## Edge-ridge profile in a selectively grown stripe

A long mask opening occupies $-w/2\le x\le w/2$, and InAs grows in it at a rate set by indium. Amounts of indium are counted as the volume of solid InAs they form. The adatom density $n$ is then a length, the direct deposition $F$ a length per time, and the influx $J$ from the mask, per unit length of each edge, an area per time.

The model takes a flat surface, a steady state, no desorption, and constant diffusivity $D$ and incorporation time $\tau$. With $s=\sqrt{D\tau}$, the balance and the local growth rate are

$$D\,n''-\frac{n}{\tau}+F=0,\qquad R(x)=\frac{n(x)}{\tau}.$$

By symmetry, $n=F\tau+A\cosh(x/s)$. The edge condition fixes $A$.

### A wrong attempt

**This attempt is wrong.** It turns the influx into an edge density, using $s$ as the length over which the density falls:

$$n(\pm w/2)-F\tau=\frac{Js}{D}.$$

This gives $A=Js/[D\cosh(w/2s)]$ and, since $D\tau=s^2$,

$$R_{\text{wrong}}(x)=F+\frac{J}{s}\,\frac{\cosh(x/s)}{\cosh(w/2s)}.$$

### The symptom

Without desorption, the growth in excess of $F$ must use up the influx $2J$ from the two edges. The attempt gives instead

$$\int_{-w/2}^{w/2}(R_{\text{wrong}}-F)\,dx=2J\tanh\frac{w}{2s}<2J.$$

Indium is missing. The ratio of edge excess to centre excess does not reveal this: it is $\cosh(w/2s)$ here and in the mended result below.

### The faulty line

The fault is the edge condition. The given quantity is a flux, but the line prescribes a density. The inward flux that follows from it is

$$D\,n'(w/2)=J\tanh\frac{w}{2s},$$

which tends to $J$ when $w/s\to\infty$ and to zero when $w/s\to0$.

### The mended derivation

With $J$ positive into the opening, the edge conditions are

$$D\,n'(w/2)=J,\qquad -D\,n'(-w/2)=J.$$

Both give $(DA/s)\sinh(w/2s)=J$, so $A=Js/[D\sinh(w/2s)]$ and

$$\boxed{R(x)=F+\frac{J}{s}\,\frac{\cosh(x/s)}{\sinh(w/2s)}}$$

The integral of $R$ over the opening is $Fw+2J$, as conservation requires. The edge excess is the centre excess multiplied by $\cosh(w/2s)$, and the ridge stands out by

$$R(w/2)-R(0)=\frac{J}{s}\tanh\frac{w}{4s}.$$

### Size of the error in a narrow trench

At every $x$ the two excess rates have the ratio

$$\frac{R_{\text{wrong}}-F}{R-F}=\tanh\frac{w}{2s}\;\to\;\frac{w}{2s}\qquad(w/s\to0).$$

In this limit, at fixed $J$ and $s$, the correct excess approaches $2J/w$, the influx spread evenly over the opening. The wrong one approaches $J/s$, which does not depend on the width.

Take a trench with $w=$ 100 nm and the assumed model values $s=$ 1000 nm, $F=$ 0.1 nm/s and $J=$ 20 nm²/s.

| Quantity | Correct | Wrong |
|---|---|---|
| Centre rate (nm/s) | 0.4998 | 0.1200 |
| Edge rate (nm/s) | 0.5003 | 0.1200 |
| Edge minus centre (nm/s) | 5.00 × 10⁻⁴ | 2.50 × 10⁻⁵ |

The wrong excess is 0.0500 of the correct one, so the slip loses 95.0 % of the indium supplied through the edges. In the correct profile of this model trench, the edge excess is 0.125 % above the centre excess: the influx raises the whole floor far more than it forms ridges.

The growth rate in excess of $F$, at the edge and at the centre, is plotted against the opening width $w$ for both edge conditions, with $s=$ 1000 nm and $J=$ 20 nm²/s held fixed. Towards narrow openings the two correct curves merge and keep rising, while the two wrong ones level off at $J/s$. Towards wide openings the wrong curves join the correct ones, and edge and centre separate as the ridges form.

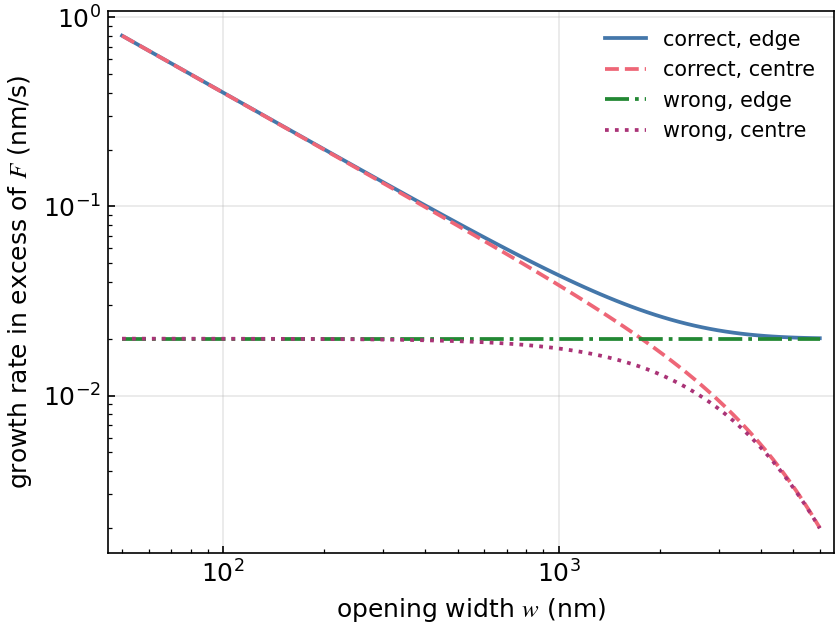

